# Bulk and flux coefficients of a reacting electron swarm at 400 Td

## Problem

A pulse of electrons drifts through a gas in a uniform, constant electric field $E$. The electrons ionize the gas and attach to it, so their number changes while they move. Two drift velocities can then be defined. The *flux* drift velocity $W_F$ is the mean velocity of the electrons, and the *bulk* drift velocity $W_B$ is the velocity of the centroid of the pulse. The longitudinal diffusion coefficient likewise has a flux value $D_F$ and a bulk value $D_B$.

The gas is a model attaching gas that stands in for SF₆. It is ideal, with pressure $P$ = 100 Pa, temperature $T$ = 300 K and number density $N$. The reduced field is $E/N$ = 400 Td, where 1 Td = 10⁻²¹ V m². The four collision coefficients below are assumed, so the results belong to the model and are not properties of SF₆.

| Process | Law for an electron of energy $\varepsilon$ | Assumed coefficient |
|---|---|---|
| Momentum transfer | frequency $\nu_m=Nk_m$ | $k_m$ = 3 × 10⁻¹³ m³/s |
| Energy loss | continuous, at the rate $\nu_\varepsilon\varepsilon$, with $\nu_\varepsilon=Nk_\varepsilon$ | $k_\varepsilon$ = 10⁻¹⁴ m³/s |
| Ionization | frequency $b\varepsilon$, with $b=Nk_i$ | $k_i$ = 10⁻¹⁶ m³/(s eV) |
| Attachment | frequency $\nu_a=Nk_a$ | $k_a$ = 9 × 10⁻¹⁶ m³/s |

The net reaction frequency is $\nu_r(\varepsilon)=b\varepsilon-\nu_a$. An electron made by ionization starts with the energy of its parent, and all energy losses are contained in the continuous loss term. The model has no walls, no space charge and no collisions between electrons. The constants are $e$ = 1.602 × 10⁻¹⁹ C, the electron mass $m$ = 9.109 × 10⁻³¹ kg and $k_B$ = 1.381 × 10⁻²³ J/K.

**(a)** Derive the relation between the bulk and the flux coefficients.

**(b)** Find formulas for both sets in the model gas.

**(c)** Evaluate them.

**(d)** Find the growth, displacement and spreading of a pulse during $\Delta t$ = 200 ns.

**(e)** Repeat (c) with the attachment adjusted to give zero net growth, and then with an energy-independent net reaction frequency that gives the original growth rate.

## Solution

### Conventions and kinetic equation

The $z$ axis points along the force on the electrons, whose magnitude is $F=eE$. The electron density $n(z,t)$ is uniform across the field, and a prime means $\partial/\partial z$. The isotropic part $f(\varepsilon,z,t)$ of the electron distribution is normalized so that $n=\int_0^\infty\sqrt\varepsilon\,f\,d\varepsilon$.

We adopt the two-term approximation of the Boltzmann equation, with an anisotropic part that follows $f$ without delay. For the model gas it reads

$$\frac{\partial(\sqrt\varepsilon f)}{\partial t}=L\left(\kappa\,\varepsilon^{3/2}Lf\right)+\frac{\partial}{\partial\varepsilon}\left(\nu_\varepsilon\varepsilon^{3/2}f\right)+\nu_r\sqrt\varepsilon\,f,\tag{1}$$

$$L=\frac{\partial}{\partial z}+F\frac{\partial}{\partial\varepsilon},\qquad \kappa=\frac{2}{3m\nu_m}.$$

Here $\kappa\varepsilon$ is the diffusion coefficient of electrons of energy $\varepsilon$. The operator $L$ expresses that a step $dz$ along the force raises the energy by $F\,dz$.

### (a) From continuity to the bulk coefficients

Integrate Eq. (1) over energy, taking $f$ to be regular at $\varepsilon=0$ and to fall exponentially at large $\varepsilon$. The total energy derivatives drop out and leave the continuity equation,

$$\frac{\partial n}{\partial t}+\Gamma'=S,\qquad \Gamma=-\int_0^\infty\kappa\,\varepsilon^{3/2}Lf\,d\varepsilon,\qquad S=\int_0^\infty\nu_r\sqrt\varepsilon\,f\,d\varepsilon,\tag{2}$$

with the flux $\Gamma$ and the net source $S$.

We assume the *hydrodynamic regime*: the swarm has lost the memory of its initial energy distribution, and $f$ depends on position and time through $n$ and its gradients,

$$f=f_0(\varepsilon)\,n-f_1(\varepsilon)\,n'+f_2(\varepsilon)\,n''-\dots\tag{3}$$

The energy integral of $\sqrt\varepsilon f$ must return $n$ for any density profile. Therefore $\int\sqrt\varepsilon f_0\,d\varepsilon=1$, while $\int\sqrt\varepsilon f_k\,d\varepsilon=0$ for $k\ge1$. The gradient terms reshape the energy distribution without adding electrons.

Inserting Eq. (3) into $\Gamma$ and $S$ gives series of the same form:

$$\Gamma=W_Fn-D_Fn'+\dots,\qquad S=Rn-S_1n'+S_2n''-\dots\tag{4}$$

The first series defines the flux coefficients. In the second, the coefficients are

$$R=\int_0^\infty\nu_r\sqrt\varepsilon\,f_0\,d\varepsilon,\qquad S_k=\int_0^\infty\nu_r\sqrt\varepsilon\,f_k\,d\varepsilon.$$

The units of $R$, $S_1$ and $S_2$ are s⁻¹, m/s and m²/s. The flux is differentiated once in Eq. (2), so a result of second order needs the flux to first order and the source to second order. Collecting equal derivatives gives

$$\frac{\partial n}{\partial t}=Rn-W_Bn'+D_Bn''-\dots,\tag{5}$$

$$\boxed{W_B=W_F+S_1,\qquad D_B=D_F+S_2.}\tag{6}$$

To see what these coefficients measure, form the moments $M_j=\int z^jn\,dz$ of a pulse that vanishes, with its derivatives, far from its center. Integration by parts in Eq. (5) gives

$$\dot M_0=RM_0,\qquad \dot M_1=RM_1+W_BM_0,\qquad \dot M_2=RM_2+2W_BM_1+2D_BM_0,$$

where a dot means $d/dt$. Third and higher derivatives of $n$ contribute nothing here, because three integrations by parts remove $1$, $z$ and $z^2$. The centroid $\bar z=M_1/M_0$ and the variance $\sigma^2=M_2/M_0-\bar z^2$ therefore obey

$$\frac{d\bar z}{dt}=W_B,\qquad \frac{d\sigma^2}{dt}=2D_B.\tag{7}$$

A measurement of the position and width of the pulse thus yields the bulk coefficients. The mean electron velocity, by Eq. (4), is $\int\Gamma\,dz/M_0=W_F$.

If $\nu_r$ is independent of energy, it comes out of the integrals for $S_k$, and the remaining integrals vanish by normalization. Then $S_1=S_2=0$ and the two sets coincide, whatever the value of $R$.

### (b) Solving the model

For an exponential profile $n\propto e^{-pz}$, each operation $-\partial/\partial z$ becomes a factor $p$, an inverse length. Equation (4) turns into two power series:

$$\frac{\Gamma}{n}=W_F+D_Fp+\dots,\qquad \frac{S}{n}=R+S_1p+S_2p^2+\dots$$

One solution of Eq. (1) with this profile therefore supplies all five coefficients. Try a Maxwellian with mean energy $\tfrac32\theta$,

$$f=A(t)\exp\left[-pz-\frac{\varepsilon}{\theta(t)}\right].$$

Then $Lf=-qf$ with $q=p+F/\theta$, and every term of Eq. (1) is proportional to $\varepsilon^{1/2}f$ or to $\varepsilon^{3/2}f$. Matching the two kinds of terms gives

$$\frac{\dot A}{A}=\tfrac32\left(\nu_\varepsilon-\kappa Fq\right)-\nu_a,\tag{8}$$

$$\dot\theta=\kappa(F+p\theta)^2-\nu_\varepsilon\theta+b\theta^2.\tag{9}$$

The integrals in Eq. (2) become

$$\frac{\Gamma}{n}=\tfrac32\kappa(F+p\theta),\qquad \frac{S}{n}=\tfrac32b\theta-\nu_a.\tag{10}$$

The hydrodynamic state has $\dot\theta=0$. Write its energy parameter as $\theta=\theta_0+\theta_1p+\theta_2p^2+\dots$ and solve Eq. (9) order by order.

At zeroth order, $b\theta_0^2-\nu_\varepsilon\theta_0+\kappa F^2=0$. This has two real roots if $4\kappa F^2b<\nu_\varepsilon^2$. Define

$$\Omega=\sqrt{\nu_\varepsilon^2-4\kappa F^2b}.$$

At $p=0$, the slope of the right side of Eq. (9) with respect to $\theta$ is $-\Omega$ at the smaller root and $+\Omega$ at the larger one. The smaller root is therefore the stable one, and small deviations from it decay as $e^{-\Omega t}$. With $\nu_\varepsilon-2b\theta_0=\Omega$, the first three orders give

$$\theta_0=\frac{2\kappa F^2}{\nu_\varepsilon+\Omega},\qquad \theta_1=\frac{2\kappa F\theta_0}{\Omega},\qquad \theta_2=\frac{\kappa\theta_0^2+2\kappa F\theta_1+b\theta_1^2}{\Omega}.\tag{11}$$

Expanding Eq. (10) in $p$ now identifies the coefficients:

$$W_F=\tfrac32\kappa F=\frac{eE}{m\nu_m},\qquad D_F=\tfrac32\kappa\theta_0,$$

$$R=\tfrac32b\theta_0-\nu_a,\qquad S_1=\tfrac32b\theta_1,\qquad S_2=\tfrac32b\theta_2.\tag{12}$$

These results condense with the pure number $s=\Omega/\nu_\varepsilon$. From $b\theta_0=\nu_\varepsilon(1-s)/2$ and $\kappa F^2=\nu_\varepsilon\theta_0(1+s)/2$ we obtain $\theta_2=\kappa\theta_0^2(1+2s+2s^2)/(\nu_\varepsilon s^3)$, and hence

$$S_1=\frac{1-s}{s}\,W_F,\qquad S_2=\frac{1+s-2s^3}{2s^3}\,D_F.$$

Equation (6) then gives

$$W_B=\frac{W_F}{s},\qquad D_B=\frac{1+s}{2s^3}\,D_F.\tag{13}$$

**Check.** The bulk coefficients can also be found without separating flux from source. By Eq. (5), the growth rate $\lambda=\dot A/A$ of the exponential profile is $R+W_Bp+D_Bp^2+\dots$ In terms of $q$, the steady form of Eq. (9) is $\kappa Fq^2-\nu_\varepsilon q+\nu_\varepsilon p+bF=0$. Its larger root corresponds to the smaller $\theta$, and inserting it into Eq. (8) gives

$$\lambda(p)=\tfrac34\left[\nu_\varepsilon-\sqrt{\Omega^2-4\kappa F\nu_\varepsilon p}\right]-\nu_a=R+\frac{3\kappa F\nu_\varepsilon}{2\Omega}\,p+\frac{3\kappa^2F^2\nu_\varepsilon^2}{2\Omega^3}\,p^2+\dots$$

The coefficients of $p$ and $p^2$ agree with Eq. (13).

### (c) Numbers

The gas density is $N=P/(k_BT)$ = 2.41 × 10²² m⁻³. The field is then $E$ = 9660 V/m, and the force is $F$ = 9660 eV/m. With energies in eV, the quantities entering Eq. (12) are:

| Quantity | Value |
|---|---|
| $\nu_m$ | 7.24 × 10⁹ s⁻¹ |
| $\nu_\varepsilon$ | 2.41 × 10⁸ s⁻¹ |
| $b$ | 2.41 × 10⁶ s⁻¹ eV⁻¹ |
| $\nu_a$ | 2.17 × 10⁷ s⁻¹ |
| $\kappa$ | 16.2 m² s⁻¹ eV⁻¹ |
| $4\kappa F^2b/\nu_\varepsilon^2$ | 0.250 |
| $\Omega$ | 2.09 × 10⁸ s⁻¹ |
| $s$ | 0.866 |
| $\theta_0$ | 6.70 eV |
| $\theta_1$ | 0.0100 eV m |
| $\theta_2$ | 1.96 × 10⁻⁵ eV m² |

The ratio $4\kappa F^2b/\nu_\varepsilon^2$ is below 1, so the stable root exists. The mean energy of the uniform swarm is $\tfrac32\theta_0$ = 10.1 eV, and it relaxes with the time constant $1/\Omega$ = 4.78 ns.

The flux coefficients are

- $W_F$ = (3/2) × (16.2 m² s⁻¹ eV⁻¹) × (9660 eV/m) = 2.35 × 10⁵ m/s,
- $D_F$ = (3/2) × (16.2 m² s⁻¹ eV⁻¹) × (6.70 eV) = 163 m²/s.

The source coefficients are

- $R$ = 2.427 × 10⁷ s⁻¹ − 2.173 × 10⁷ s⁻¹ = 2.55 × 10⁶ s⁻¹,
- $S_1$ = (3/2) × (2.41 × 10⁶ s⁻¹ eV⁻¹) × (0.0100 eV m) = 3.63 × 10⁴ m/s,
- $S_2$ = (3/2) × (2.41 × 10⁶ s⁻¹ eV⁻¹) × (1.96 × 10⁻⁵ eV m²) = 71.1 m²/s.

Adding them according to Eq. (6) gives

- $W_B$ = **2.71 × 10⁵ m/s**, which is 15.5 % above $W_F$,
- $D_B$ = **234 m²/s**, which is 43.7 % above $D_F$.

The sign of $S_1$ follows from the energy profile of the pulse. To first order in the gradient, the local mean energy is $\tfrac32(\theta_0-\theta_1n'/n)$, with $\theta_1>0$. It is raised at the front, where $n'<0$, and lowered at the rear. Since $\nu_r$ rises with energy, the net production per electron is greater at the front, and the centroid advances faster than the electrons move on average.

The two percentages are independent of pressure at fixed $E/N$, because $N$ cancels from

$$s^2=1-\frac{8e^2k_i\,(E/N)^2}{3mk_mk_\varepsilon^2}.$$

The bulk coefficients approach the flux coefficients in a weak field and exceed them more and more as the field rises, with diffusion affected more strongly than drift. The curves are the ratios $D_B/D_F$ and $W_B/W_F$ from Eq. (13) against $E/N$, with the collision coefficients held at their assumed values; at the marked field of 400 Td they pass through 1.44 and 1.15. Both ratios diverge beyond the plotted range, at 800 Td, where $s$ reaches zero and the stable root is lost.

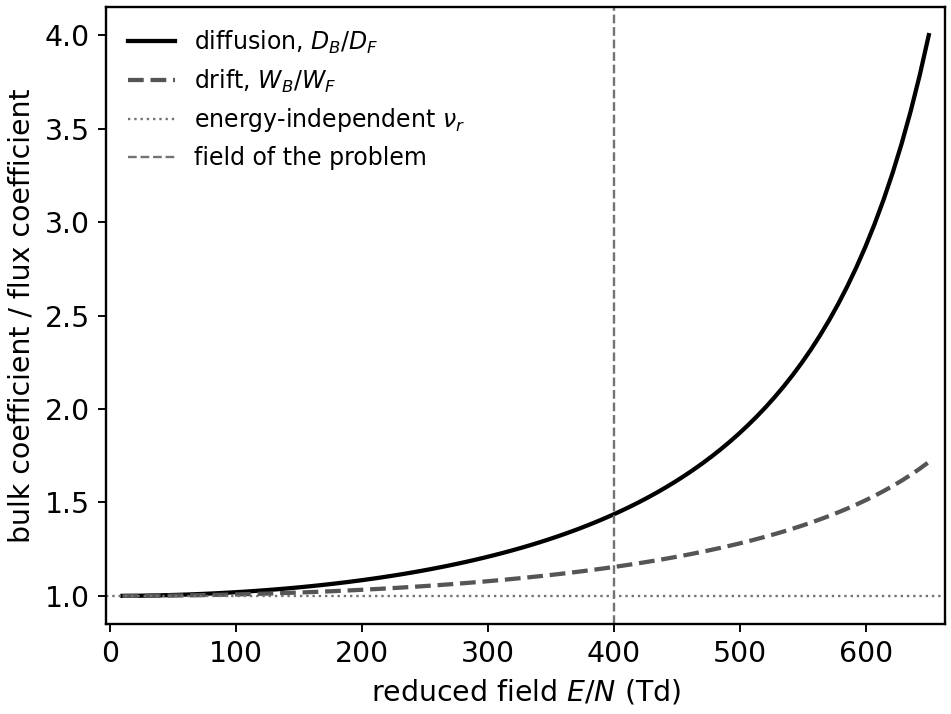

### (d) The pulse

The pulse is taken to be in the hydrodynamic regime throughout the interval. Its electron number grows by the factor $e^{R\Delta t}$ = 1.66. By Eq. (7), the centroid advances by $W_B\Delta t$ = 54.2 mm. Of this distance, $W_F\Delta t$ = 46.9 mm comes from the motion of electrons and $S_1\Delta t$ = 7.26 mm from their uneven production. The variance increases by $2D_B\Delta t$ = 93.5 mm².

Consider now a drift-diffusion simulation of this pulse with the source written as $Rn$. If it is given the flux coefficients, it has the correct mean electron velocity. Its centroid, however, falls behind by 7.26 mm, and its variance increases by $2D_F\Delta t$ = 65.1 mm², which is too little.

If it is given the bulk coefficients, it reproduces the number, centroid and variance. Its integrated flux is then $W_BM_0$ instead of $W_FM_0$, so it overstates the electron current integrated over the pulse by 15.5 %. Keeping $W_F$ and $D_F$ in the flux and adding $-S_1n'+S_2n''$ to the source reproduces both the moments and the integrated current.

### (e) Two variants

**Zero net growth.** The attachment frequency is absent from Eq. (9), so changing it shifts $R$ and leaves $\theta_0$, $\theta_1$ and $\theta_2$ as they were. Ionization and attachment balance at $k_a=\tfrac32k_i\theta_0$ = 1.01 × 10⁻¹⁵ m³/s. All four transport coefficients keep their values.

**Energy-independent reaction frequency.** Set $b=0$ and replace $-\nu_a$ by the value of $R$ found in (c). Then $s=1$ and $\theta_0=\kappa F^2/\nu_\varepsilon$ = 6.25 eV, and both $S_1$ and $S_2$ vanish.

| Quantity | Original gas | Zero net growth | Constant $\nu_r$ |
|---|---|---|---|
| $R$ (s⁻¹) | 2.55 × 10⁶ | 0 | 2.55 × 10⁶ |
| $W_F$ (m/s) | 2.35 × 10⁵ | 2.35 × 10⁵ | 2.35 × 10⁵ |
| $W_B$ (m/s) | 2.71 × 10⁵ | 2.71 × 10⁵ | 2.35 × 10⁵ |
| $D_F$ (m²/s) | 163 | 163 | 152 |
| $D_B$ (m²/s) | 234 | 234 | 152 |

A swarm of constant electron number can thus have unequal bulk and flux coefficients, and a growing swarm can have equal ones. The difference arises from the energy dependence of the net reaction frequency.

### Range of validity

Equations (6) and (7) rest on continuity and on the gradient expansion, for a swarm without walls or space charge in a uniform gas and a uniform, constant field. Equations (11) to (13) and the numbers rest in addition on the two-term equation (1), on the assumed collision laws and on the condition $4\kappa F^2b<\nu_\varepsilon^2$.